# The inverse dielectric matrix at $\mathbf q\to0$: dependence on direction

## Statement

Let $\mathbf G,\mathbf G'$ be reciprocal lattice vectors of a three-dimensional insulating crystal, $\chi^0$ its independent-particle polarisability, and $v_{\mathbf G}=e^2/(\epsilon_0|\mathbf q+\mathbf G|^2)$ the Coulomb interaction in SI units. In the random phase approximation (RPA) the symmetrised dielectric matrix and the screened interaction are

$$\tilde\varepsilon_{\mathbf{GG}'}=\delta_{\mathbf{GG}'}-\sqrt{v_{\mathbf G}}\,\chi^0_{\mathbf{GG}'}\sqrt{v_{\mathbf G'}},\qquad W_{\mathbf{GG}'}=\sqrt{v_{\mathbf G}}\,\tilde\varepsilon^{-1}_{\mathbf{GG}'}\sqrt{v_{\mathbf G'}}.\tag{1}$$

The element with $\mathbf G=\mathbf G'=0$ is called the head. The elements with one vanishing index form the wings, and those with both indices nonzero form the body. Keep $N$ nonzero vectors $\mathbf G$, and let $\mathbf q\to0$ along a fixed real unit vector $\hat{\mathbf q}$. Under the premises of the next section,

$$\tilde\varepsilon\to\begin{pmatrix}\hat{\mathbf q}\cdot F\cdot\hat{\mathbf q}&(U\hat{\mathbf q})^\dagger\\ U\hat{\mathbf q}&B\end{pmatrix}.\tag{2}$$

Here $F$ is a Hermitian matrix with Cartesian indices, $B$ is a Hermitian $N\times N$ matrix, and $U$ is a matrix whose $N$ rows are Cartesian vectors $\mathbf U_{\mathbf G}$, so that $\tilde\varepsilon_{\mathbf G0}\to\hat{\mathbf q}\cdot\mathbf U_{\mathbf G}$. None of the three depends on $\hat{\mathbf q}$. A dot product implies no complex conjugation. Define

$$S=B^{-1}U,\qquad L=F-U^\dagger B^{-1}U,\qquad \lambda(\hat{\mathbf q})=\hat{\mathbf q}\cdot L\cdot\hat{\mathbf q},\tag{3}$$

and write $\mathbf S_{\mathbf G}$ for the rows of $S$.

**Limit of the inverse.** For every direction $\lambda\ge1$, and for $\mathbf G,\mathbf G'\ne0$

$$\tilde\varepsilon^{-1}_{00}\to\frac1{\lambda},\qquad \tilde\varepsilon^{-1}_{\mathbf G0}=\left(\tilde\varepsilon^{-1}_{0\mathbf G}\right)^*\to-\frac{\hat{\mathbf q}\cdot\mathbf S_{\mathbf G}}{\lambda},$$

$$\tilde\varepsilon^{-1}_{\mathbf{GG}'}\to(B^{-1})_{\mathbf{GG}'}+\frac{(\hat{\mathbf q}\cdot\mathbf S_{\mathbf G})(\hat{\mathbf q}\cdot\mathbf S_{\mathbf G'})^*}{\lambda}.\tag{4}$$

**Angular mean of the head.** The imaginary part of the Hermitian matrix $L$ is antisymmetric and drops out of $\lambda$. Let the real part be uniaxial, $\operatorname{Re}L=\operatorname{diag}(a,a,c)$, and let $\langle\cdots\rangle$ denote the mean over the unit sphere. Then $\bar h=\langle1/\lambda\rangle$ is

$$\bar h=\begin{cases}\dfrac{\operatorname{artanh}\sqrt{(a-c)/a}}{\sqrt{a(a-c)}},&a>c\ \text{(oblate)},\\ \dfrac1a,&a=c,\\ \dfrac{\arctan\sqrt{(c-a)/a}}{\sqrt{a(c-a)}},&c>a\ \text{(prolate)}.\end{cases}\tag{5}$$

The oblate case is applied below to a model of bulk hexagonal BN.

## Premises and the limit of the matrix

The crystal is at zero temperature. Its bands are spin-degenerate and symmetric under time reversal, and a gap separates the occupied from the empty ones. The frequency is imaginary, $\omega=i\nu$, and is held fixed as $\mathbf q\to0$; the static case is $\nu=0$.

A transition $t=(n,m,\mathbf k)$ takes an electron from the occupied state $|n,\mathbf k\rangle$ to the empty state $|m,\mathbf k+\mathbf q\rangle$ and costs the energy $\Delta_t>0$. With states normalised in the crystal volume $V$, the Adler–Wiser formula reads

$$\chi^0_{\mathbf{GG}'}=-\frac1V\sum_t w_t\,\rho_t^*(\mathbf q+\mathbf G)\,\rho_t(\mathbf q+\mathbf G'),\qquad w_t=\frac{4\Delta_t}{\Delta_t^2+\hbar^2\nu^2},\tag{6}$$

where $\rho_t(\mathbf q+\mathbf G)=\langle m,\mathbf k+\mathbf q|e^{i(\mathbf q+\mathbf G)\cdot\mathbf r}|n,\mathbf k\rangle$. The weight $w_t$ is the spin factor 2 times the sum of the resonant and antiresonant terms $1/(\Delta_t\mp i\hbar\nu)$, which time reversal pairs. The sum is taken over a finite number $M$ of transitions on a fixed $\mathbf k$ mesh. The cell-periodic parts $u_{n\mathbf k}$ of the Bloch functions are taken to be differentiable in $\mathbf k$ at the mesh points.

Since $w_t>0$, one can define the $M\times(N+1)$ matrix $A_{t\mathbf G}=\sqrt{w_tv_{\mathbf G}/V}\,\rho_t(\mathbf q+\mathbf G)$. Equations (1) and (6) then give

$$\tilde\varepsilon=1+A^\dagger A.\tag{7}$$

The columns of $A$ with $\mathbf G\ne0$ are continuous at $\mathbf q=0$. Their limits form an $M\times N$ matrix $C$. In the column $\mathbf G=0$ the factor $\sqrt{v_0}$ diverges as $1/q$, while the orthogonality of different bands at equal $\mathbf k$ makes the matrix element vanish:

$$\rho_t(\mathbf q)=\langle u_{m,\mathbf k+\mathbf q}|u_{n\mathbf k}\rangle=i\,\mathbf q\cdot\mathbf r_t+o(q),\qquad \mathbf r_t=\langle u_{m\mathbf k}|i\nabla_{\mathbf k}u_{n\mathbf k}\rangle.$$

The length $q$ cancels in the product, and the direction remains. The column tends to

$$d=D\hat{\mathbf q},\qquad D_{t\alpha}=i\sqrt{\frac{e^2w_t}{\epsilon_0V}}\;r_{t\alpha},\qquad\alpha=x,y,z.$$

Inserting $A\to(d,\;C)$ in (7) gives the form (2), with

$$F=1+D^\dagger D,\qquad U=C^\dagger D,\qquad B=1+C^\dagger C.\tag{8}$$

By (7) all eigenvalues of $\tilde\varepsilon$ are at least 1, both at finite $\mathbf q$ and in the limit. For two such matrices $X$ and $Y$, the identity $X^{-1}-Y^{-1}=X^{-1}(Y-X)Y^{-1}$ gives $\|X^{-1}-Y^{-1}\|\le\|X-Y\|$ in the spectral norm. The limit of the inverse is therefore the inverse of the limit, and both derivations may work at $q\to0$ from the start.

Both use the external and total potential energies $\phi^{\rm ext}$ and $\phi^{\rm tot}$ in the scaled form $y_{\mathbf G}=\phi^{\rm ext}_{\mathbf G}/\sqrt{v_{\mathbf G}}$ and $x_{\mathbf G}=\phi^{\rm tot}_{\mathbf G}/\sqrt{v_{\mathbf G}}$. The RPA condition $\phi^{\rm tot}=\phi^{\rm ext}+v\chi^0\phi^{\rm tot}$ becomes $\tilde\varepsilon x=y$. The inverse is the linear map from $y$ to $x$.

## First derivation: elimination of the local fields

### The inverse

Split $x$ into its macroscopic component $x_0$ and the column $x_b$ of the $N$ components with $\mathbf G\ne0$, the local fields. Split $y$ likewise. With $f=\hat{\mathbf q}\cdot F\cdot\hat{\mathbf q}$ and $u=U\hat{\mathbf q}$, the system $\tilde\varepsilon x=y$ is

$$f\,x_0+u^\dagger x_b=y_0,\qquad u\,x_0+B\,x_b=y_b.\tag{9}$$

The body $B$ is a diagonal block of a positive definite matrix and is thus invertible. With $s=B^{-1}u=S\hat{\mathbf q}$, the second equation gives

$$x_b=B^{-1}y_b-s\,x_0.\tag{10}$$

Insert this in the first equation. Because $B$ is Hermitian, $u^\dagger B^{-1}=s^\dagger$, and

$$\left(f-u^\dagger B^{-1}u\right)x_0=y_0-s^\dagger y_b.\tag{11}$$

The bracket is the Schur complement of the body. Both of its terms are quadratic forms in $\hat{\mathbf q}$, and by (3) their difference is $\hat{\mathbf q}\cdot(F-U^\dagger B^{-1}U)\cdot\hat{\mathbf q}=\lambda$.

To see that one may divide by it, take the vector $z$ with $z_0=1$ and $z_b=-s$. By (9), $\tilde\varepsilon z$ has the macroscopic component $\lambda$ and vanishing local components. Since the eigenvalues of $\tilde\varepsilon$ are at least 1,

$$\lambda=z^\dagger\tilde\varepsilon z\ge z^\dagger z=1+s^\dagger s\ge1.$$

Solving (11) for $x_0$ and returning to (10) gives

$$x_0=\frac{1}{\lambda}\,y_0-\frac{s^\dagger}{\lambda}\,y_b,\qquad x_b=-\frac{s}{\lambda}\,y_0+\left(B^{-1}+\frac{ss^\dagger}{\lambda}\right)y_b.\tag{12}$$

The four coefficients are the four blocks of the inverse. With $s_{\mathbf G}=\hat{\mathbf q}\cdot\mathbf S_{\mathbf G}$ they are the expressions (4).

For a purely macroscopic perturbation, $y_b=0$, equation (12) reduces to $x_0=y_0/\lambda$ and $x_b=-s\,x_0$. Thus $\lambda$ is the macroscopic dielectric function along $\hat{\mathbf q}$, and $-s$ gives the scaled local fields that accompany a unit macroscopic total potential.

### The angular mean

Let $\theta$ be the angle between $\hat{\mathbf q}$ and the $z$ axis, and $\mu=\cos\theta$. Then $\lambda=a(1-\mu^2)+c\mu^2$ is independent of the azimuth and even in $\mu$, so

$$\bar h=\int_0^1\frac{d\mu}{a-(a-c)\mu^2}.\tag{13}$$

For $a>c$ put $\eta=\sqrt{(a-c)/a}$. Since $c\ge1$, one has $0<\eta<1$, and the integrand has no pole in the interval. Partial fractions give

$$\bar h=\frac1{2a}\int_0^1\left(\frac1{1-\eta\mu}+\frac1{1+\eta\mu}\right)d\mu=\frac1{2a\eta}\ln\frac{1+\eta}{1-\eta}=\frac{\operatorname{artanh}\eta}{a\eta}.$$

For $c>a$ put $\kappa=\sqrt{(c-a)/a}$, which gives

$$\bar h=\frac1a\int_0^1\frac{d\mu}{1+\kappa^2\mu^2}=\frac{\arctan\kappa}{a\kappa}.$$

For $a=c$ the integrand is the constant $1/a$. With $a\eta=\sqrt{a(a-c)}$ and $a\kappa=\sqrt{a(c-a)}$, these are the three cases of (5).

## Second derivation: Dyson equation for electron–hole pairs

### The inverse

This route eliminates the potential and solves for the response of the transitions. Give each transition the amplitude $p_t=-(Ax)_t$ that the total potential drives. By (6) the induced density $\delta n$ obeys $\sqrt{v_{\mathbf G}}\,\delta n_{\mathbf G}=(A^\dagger p)_{\mathbf G}$, which is also the scaled induced potential. Self-consistency therefore reads

$$p=-Ax,\qquad x=y+A^\dagger p.$$

Substituting the second relation in the first gives $(1+AA^\dagger)p=-Ay$. The $M\times M$ matrix on the left is positive definite. Solving for $p$ and forming $x$ yields

$$\tilde\varepsilon^{-1}=1-A^\dagger\Gamma A,\qquad\Gamma=(1+AA^\dagger)^{-1}.\tag{14}$$

Here $\Gamma$ is the scaled RPA pair propagator. Its kernel $AA^\dagger$ is the Coulomb line that annihilates one pair and creates another, summed over all $\mathbf G$. In the limit it splits into

$$AA^\dagger=CC^\dagger+dd^\dagger.$$

The first term collects the lines with $\mathbf G\ne0$ and does not depend on $\hat{\mathbf q}$. The second is the long-range line $\mathbf G=0$, and it has rank at most one.

Let $\bar\Gamma=(1+CC^\dagger)^{-1}$ be the propagator that contains all lines with $\mathbf G\ne0$. Since $\Gamma^{-1}=\bar\Gamma^{-1}+dd^\dagger$, the full propagator obeys the Dyson equation

$$\Gamma=\bar\Gamma-\bar\Gamma\,d\,d^\dagger\,\Gamma.\tag{15}$$

Multiplying from the left by $d^\dagger$ gives a closed equation for the row $d^\dagger\Gamma$:

$$\Lambda\,d^\dagger\Gamma=d^\dagger\bar\Gamma,\qquad\Lambda=1+d^\dagger\bar\Gamma d.$$

The matrix $\bar\Gamma$ is positive definite, so the number $\Lambda$ is at least 1. Dividing by it and inserting the result in (15) gives

$$\Gamma=\bar\Gamma-\frac{\bar\Gamma d\,d^\dagger\bar\Gamma}{\Lambda},\qquad\Gamma d=\frac{\bar\Gamma d}{\Lambda}.\tag{16}$$

This accounts for chains with any number of long-range lines. No series was expanded, so no condition of convergence arises.

Now insert (16) and $A=(d,\;C)$ in (14). The head is

$$1-d^\dagger\Gamma d=1-\frac{\Lambda-1}{\Lambda}=\frac1\Lambda.\tag{17}$$

The wing with elements $(\mathbf G,0)$ and the body are

$$-C^\dagger\Gamma d=-\frac{C^\dagger\bar\Gamma d}{\Lambda},\qquad 1-C^\dagger\Gamma C=1-C^\dagger\bar\Gamma C+\frac{(C^\dagger\bar\Gamma d)(C^\dagger\bar\Gamma d)^\dagger}{\Lambda}.\tag{18}$$

The other wing is the adjoint of the first, because $\Gamma$ is Hermitian.

It remains to express these quantities through $F$, $U$ and $B$. By (8), $BC^\dagger=C^\dagger+C^\dagger CC^\dagger=C^\dagger(1+CC^\dagger)$. Multiplying by $B^{-1}$ from the left and by $\bar\Gamma$ from the right gives $C^\dagger\bar\Gamma=B^{-1}C^\dagger$. Three identities follow:

$$C^\dagger\bar\Gamma D=B^{-1}U=S,\qquad 1-C^\dagger\bar\Gamma C=1-B^{-1}(B-1)=B^{-1},$$

$$1+D^\dagger\bar\Gamma D=1+D^\dagger D-U^\dagger B^{-1}U=L.\tag{19}$$

The last one uses $\bar\Gamma=1-CC^\dagger\bar\Gamma=1-CB^{-1}C^\dagger$. Hence $\Lambda=\lambda$ and $C^\dagger\bar\Gamma d=S\hat{\mathbf q}$, and (17) and (18) become (4).

Equation (19) also shows that $L$ is the response of pairs coupled by the Coulomb interaction with its $\mathbf G=0$ term removed. The eigenvalues of $\bar\Gamma$ lie in $(0,1]$, so $1\le L\le F$ in the sense of quadratic forms: local fields cannot raise the macroscopic dielectric function.

### The angular mean

The mean can be found without integrating over angles. Let $L_1,L_2,L_3$ be the eigenvalues of $\operatorname{Re}L$, and consider the integral over a dimensionless vector $\boldsymbol\xi$,

$$J=\int d^3\xi\;\frac{e^{-\xi^2}}{\boldsymbol\xi\cdot L\cdot\boldsymbol\xi}.$$

The denominator is $\xi^2\lambda(\hat{\boldsymbol\xi})$, and its factor $\xi^2$ cancels that of the volume element. Hence $J=4\pi\bar h\int_0^\infty e^{-\xi^2}d\xi=2\pi^{3/2}\,\bar h$.

Alternatively, write the reciprocal of the denominator as $\int_0^\infty\exp(-\tau\,\boldsymbol\xi\cdot L\cdot\boldsymbol\xi)\,d\tau$. The integrand is positive, so the order of integration may be exchanged. Along the principal axes the $\boldsymbol\xi$ integral is a product of three Gaussian integrals, each equal to $\sqrt{\pi/(1+\tau L_j)}$. Equating the two values of $J$ gives

$$\bar h=\frac{1}{2}\int_0^\infty\frac{d\tau}{\sqrt{(1+\tau L_1)(1+\tau L_2)(1+\tau L_3)}}.\tag{20}$$

For the eigenvalues $a,a,c$ substitute $\zeta=\sqrt{1+c\tau}$. Then $d\tau=2\zeta\,d\zeta/c$ and $1+a\tau=(a\zeta^2+c-a)/c$, so

$$\bar h=\int_1^\infty\frac{d\zeta}{a\zeta^2+c-a}.$$

For $a>c$ the denominator is $a(\zeta^2-\eta^2)$ with $\eta^2=(a-c)/a$, and an antiderivative is $-\operatorname{artanh}(\eta/\zeta)/(a\eta)$. For $c>a$ it is $a(\zeta^2+\kappa^2)$ with $\kappa^2=(c-a)/a$, and an antiderivative is $-\arctan(\kappa/\zeta)/(a\kappa)$. For $a=c$ an antiderivative is $-1/(a\zeta)$. Each vanishes at infinity, and the lower limit gives (5).

## What each route assumes

**Both routes** rest on the finite limit $d=D\hat{\mathbf q}$. It follows from the $1/q^2$ interaction of a three-dimensional crystal and from the gap, which excludes intraband transitions and keeps the weights $w_t$ finite. Both take $q\to0$ at fixed frequency, with finite $N$ and $M$.

**The first route** needs the block form (2), an invertible body and $\lambda\ne0$. It takes the last two from the lower bound on the eigenvalues and makes no other use of the sum over transitions. Hermiticity serves to relate the two wings. If the upper wing is instead $\hat{\mathbf q}^{T}U'$, with an independent matrix $U'$ of the shape of $U^\dagger$, the same elimination gives $L=F-U'B^{-1}U$ and replaces $s^\dagger$ by $\hat{\mathbf q}^{T}U'B^{-1}$ in (12). The invertibility of $B$ and $\lambda\ne0$ are then separate premises. The angular integral (13) assumes uniaxial symmetry from its first step, with $a$ and $c$ real and positive.

**The second route** needs the factorised form (7) and the fact that the whole dependence on direction sits in the single term $dd^\dagger$ of the pair kernel. Positive weights make every inverse exist and give $1\le L\le F$. The route allows a further kernel $K$ between the pairs, defined by $(1+K)p=-Ax$, provided that $K$ is Hermitian and independent of $\hat{\mathbf q}$ and that $1+K$ is positive definite. Equations (15) to (18) then hold with $\bar\Gamma=(1+K+CC^\dagger)^{-1}$, whereas the identification (19) with the matrices (8) uses $K=0$. The Gaussian integral (20) needs a positive definite $\operatorname{Re}L$ and no symmetry.

## Consequences

**Absence of a limit at $\mathbf q=0$.** By (4), the head is independent of direction precisely when $\operatorname{Re}L$ is a multiple of the unit matrix. A wing element is odd in $\hat{\mathbf q}$, so it depends on direction whenever $\mathbf S_{\mathbf G}\ne0$. The term $|\hat{\mathbf q}\cdot\mathbf S_{\mathbf G}|^2/\lambda$ of a diagonal body element vanishes for a direction perpendicular to both $\operatorname{Re}\mathbf S_{\mathbf G}$ and $\operatorname{Im}\mathbf S_{\mathbf G}$, and it is positive for some other direction if $\mathbf S_{\mathbf G}\ne0$. The body of the inverse is then discontinuous at $\mathbf q=0$ even for isotropic $L$, although $B$ itself is independent of direction.

**Means of the wings and the body.** The wings average to zero. The body averages to $B^{-1}+STS^\dagger$, with $T_{\alpha\beta}=\langle\hat q_\alpha\hat q_\beta/\lambda\rangle$. In the uniaxial case $T=\operatorname{diag}(T_\perp,T_\perp,T_\parallel)$. The relations $\hat{\mathbf q}^2=1$ and $\langle\lambda/\lambda\rangle=1$ give $2T_\perp+T_\parallel=\bar h$ and $2aT_\perp+cT_\parallel=1$. For $a\ne c$, therefore,

$$T_\perp=\frac{1-c\bar h}{2(a-c)},\qquad T_\parallel=\frac{a\bar h-1}{a-c}.\tag{21}$$

**Weight of the singularity of $W$.** By (1), $W_{00}=e^2\tilde\varepsilon^{-1}_{00}/(\epsilon_0q^2)$. The volume element cancels the factor $1/q^2$, so for a sphere of radius $q_0\to0$

$$\int_{q<q_0}W_{00}\,\frac{d^{3}q}{(2\pi)^{3}}=\frac{e^2q_0}{2\pi^2\epsilon_0}\,\bar h+o(q_0).\tag{22}$$

## A model of bulk hexagonal BN

Let $z$ be the hexagonal axis, and let the retained vectors and transitions respect the symmetry of the crystal. A symmetry operation permutes the $\mathbf G$ and attaches phases, and it leaves $\mathbf G=0$ untouched. Hence $\lambda$ is invariant under a threefold rotation about $z$, which forces $\operatorname{Re}L=\operatorname{diag}(a,a,c)$.

The model is static and keeps three transitions, $t=x,y,z$, polarised along the axes. It keeps eight reciprocal vectors: six in the basal plane, forming a regular hexagon with a vertex on the $x$ axis, and two opposite ones along $z$. Its matrices are

$$D=\operatorname{diag}(d_\perp,d_\perp,d_\parallel),\qquad C_{t\mathbf G}=g_{\mathbf G}\,\hat G_t,$$

where $\hat{\mathbf G}=\mathbf G/|\mathbf G|$, and $g_{\mathbf G}$ is $g_\perp$ for the basal vectors and $g_\parallel$ for the axial ones. The assumed parameters are $d_\perp$ = 2, $d_\parallel$ = 1.5, $g_\perp$ = 0.2 and $g_\parallel$ = 0.4. All numbers that follow belong to this model and are not data of the material.

Summing over the eight vectors gives $CC^\dagger=\operatorname{diag}(\gamma_\perp,\gamma_\perp,\gamma_\parallel)$, with $\gamma_\perp=N_\perp g_\perp^2/2$ and $\gamma_\parallel=N_\parallel g_\parallel^2$, where $N_\perp$ counts the six basal vectors and $N_\parallel$ the two axial ones. The propagator $\bar\Gamma$ is diagonal, and (19) yields

$$a=1+\frac{d_\perp^2}{1+\gamma_\perp},\qquad c=1+\frac{d_\parallel^2}{1+\gamma_\parallel}.$$

It also gives $\mathbf S_{\mathbf G}=g_\perp d_\perp\hat{\mathbf G}/(1+\gamma_\perp)$ for a basal vector. For an axial vector it gives $\mathbf S_{\mathbf G}=g_\parallel d_\parallel\hat{\mathbf G}/(1+\gamma_\parallel)$ and $(B^{-1})_{\mathbf{GG}}=1-g_\parallel^2/(1+\gamma_\parallel)$.

Local fields lower the principal values from $F_{xx}$ = 5 and $F_{zz}$ = 3.25 to $a$ = 4.57 and $c$ = 2.70. The model is oblate, with $\eta$ = 0.639. The table lists the limits (4) for $\hat{\mathbf q}=(\sin\theta,0,\cos\theta)$ and their means over the sphere from (5) and (21). The vector $\mathbf G_1$ points along $+x$ and $\mathbf G_2$ along $+z$.

| Direction | $\tilde\varepsilon^{-1}_{00}$ | $\tilde\varepsilon^{-1}_{\mathbf G_10}$ | $\tilde\varepsilon^{-1}_{\mathbf G_20}$ | $\tilde\varepsilon^{-1}_{\mathbf G_2\mathbf G_2}$ |
|---|---|---|---|---|
| $\theta=0$ | 0.3697 | 0 | -0.1681 | 0.9552 |
| $\theta=\pi/4$ | 0.2749 | -0.0694 | -0.0883 | 0.9072 |
| $\theta=\pi/2$ | 0.2188 | -0.0781 | 0 | 0.8788 |
| $\theta=\pi$ | 0.3697 | 0 | 0.1681 | 0.9552 |
| Mean | 0.2590 | 0 | 0 | 0.8991 |

The weight (22) of the model equals that of an isotropic medium with dielectric constant $1/\bar h$ = 3.86. Replacing $\bar h$ by the basal limit $1/a$ makes this weight too small by 16 %, and replacing it by the axial limit $1/c$ makes it too large by 43 %. Averaging $\lambda$ before inverting gives $1/\langle\lambda\rangle=\left(\frac{2}{3}a+\frac{1}{3}c\right)^{-1}$, which cannot exceed $\bar h$ by Jensen's inequality and in the model falls short of it by 2.2 %.

As $c$ increases at fixed $a$ = 4.57, the mean $\bar h$ passes smoothly from the oblate to the prolate case of (5); the plot compares it with the three replacements and marks the model's value $c$ = 2.70. All four agree at the isotropic point $c=a$. On either side $\bar h$ lies between the basal limit $1/a$ and the axial limit $1/c$, while $1/\langle\lambda\rangle$ follows it closely from below.

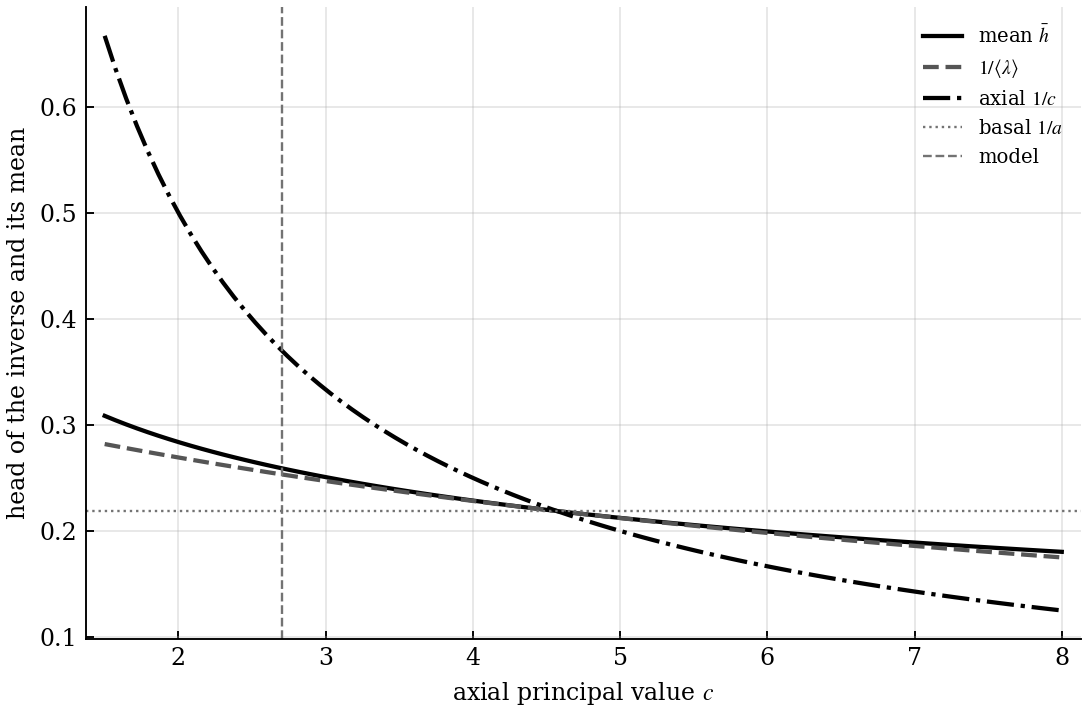

